**Extended Hückel band of a hydrogen chain: limits, scaling and the energy zero**

**Conventions.** Each atom of an infinite chain of spacing a carries one normalised 1s orbital. Nearest neighbours overlap by S, with 0 < S < 1/2, and other overlaps are set to zero. Diagonal elements are α < 0; off-diagonal ones are K α times the overlap, with K > 1. Write Σ for the overlap matrix, s for its eigenvalues and η = 1 − 2S. Total energies are sums of occupied levels, without nuclear repulsion.

**Result**

e(k) = α[K − (K − 1)/s(k)], s(k) = 1 + 2S cos(ka)

Levels lie above Kα and diverge upward as s → 0⁺. Moving the energy zero shifts them non-uniformly. In this scheme H₂ has no energy minimum at nonzero separation if its overlap falls steadily from 1 with distance.

**Proof.** The matrix is H = α[(1 − K)1 + KΣ]. Bloch coefficients exp(inka) diagonalise Σ with eigenvalue s(k). Hence Hc = eΣc becomes α(1 − K + Ks) = es; division by s > 0 gives the result. Since −α(K − 1)/s > 0, e > Kα.

**Dimensional analysis.** The ratio e/α depends on K, S and ka alone. A change of zero, α → α + δ with K and S fixed, adds the ratio δ/α.

**Overlap S.** The band runs from s = 1 + 2S (bottom) to s = 1 − 2S (top), so its width is

W = |α|(K − 1) 4S/(1 − 4S²)

- Small S: W = |α|(K − 1)[4S + 16S³ + O(S⁵)].
- S → 1/2: W = |α|(K − 1)[1/η − 1/2 − η/4 + O(η²)].
- Crossover: the excess over the linear term equals that term at S = 1/(2√2) = 0.354.

With two electrons per level, the half-filled band occupies |ka| < π/2. Integration gives the energy per atom

E = α[K − (K − 1)g], g = (2/π) arccos(2S)/√(1 − 4S²)

Here g = 1 − 4S/π + 2S² + O(S³) for small S, and g = (2/π)[1 + η/3 + O(η²)] for S → 1/2. E stays finite while the empty top of the band diverges.

**Factor K.** Two exact forms separate the regimes:

- K → 1: e = α + α(K − 1)(1 − 1/s), a flat band plus a linear correction.
- K → ∞, s ≠ 1: e = Kα(1 − 1/s) + α/s, with a correction of relative size 1/(K|s − 1|).

At the band top the two terms of either form cancel when 2SK = 1. This crossover is also where the top passes e = 0.

**Wave number.** Near k = 0,

e = e(0) + |α|(K − 1)S(ka)²/(1 + 2S)² + O((ka)⁴)

Near the top put q = ka − π, so that s = η + Sq² − Sq⁴/12 + …. For η ≪ 1:

- Sq² ≪ η: e − Kα ≈ |α|(K − 1)(1/η)(1 − Sq²/η).
- η ≪ Sq² ≪ 1: e − Kα ≈ |α|(K − 1)/(Sq²) · [1 − η/(Sq²) + q²/12].

The crossover is |q| = √(η/S).

**Energy zero.** A level moves by δ[K − (K − 1)/s], which differs from δ by δ(K − 1)(1 − 1/s). This difference vanishes for every s if K = 1. The width becomes W|1 + δ/α|: its relative change is δ/α for |δ| ≪ |α|, and it grows as W|δ/α| for |δ| ≫ |α|, with relative correction α/δ. The crossover is |δ| = |α|; at δ = −α the band is flat, and for δ > −α it is inverted. A uniform shift would require adding δΣ to H.

**H₂.** The bonding level has s = 1 + S, now with 0 ≤ S ≤ 1, so

E₂ = 2α[K − (K − 1)/(1 + S)], dE₂/dS = 2α(K − 1)/(1 + S)² < 0

E₂ = 2α[1 + (K − 1)(S − S²)] + O(S³) for small S. The energy falls all the way to (K + 1)α at coalescence, S = 1.

**Numbers for the model chain.** Assumed parameters are α = −14 eV and K = 1.75, with overlaps S = 0.2 and S = 0.45. The lower bound is Kα = −24.5 eV.

- S = 0.2: bottom −17 eV, top −7 eV, W = 10 eV, E = −16.0 eV per atom.
- S = 0.45: bottom −19.0 eV, top 80.5 eV, W = 99.5 eV, E = −17.6 eV per atom.

The top passes zero at SK = 1/2, that is at S = 0.286. For S = 0.2, δ = 5 eV raises the bottom by 6.07 eV but the top by 2.50 eV. For H₂, E₂ falls from −28 eV at S = 0 to −38.5 eV at S = 1.

The energies of the chain's band edges, and its energy per atom E at half filling, are plotted against the overlap S, with α = −14 eV and K = 1.75 held fixed. The top passes zero at S = 0.286 and then climbs ever more steeply, while the bottom and E fall slowly and stay above Kα.

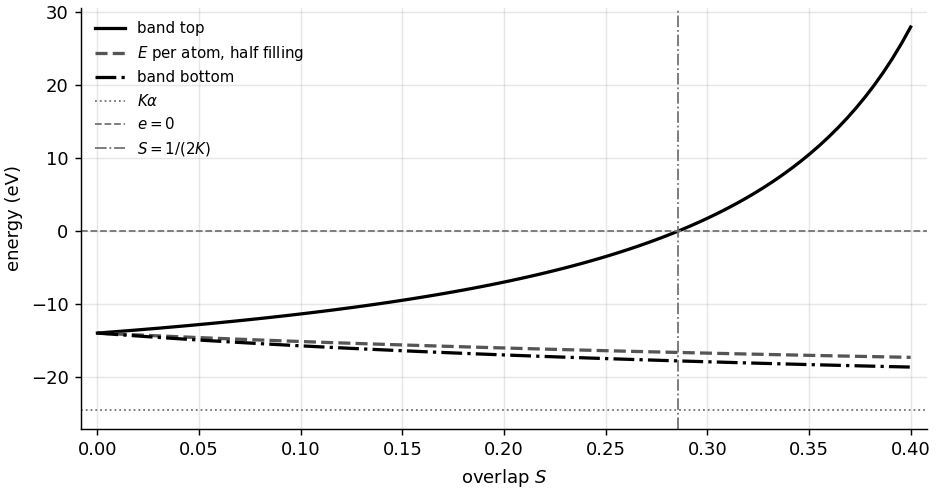

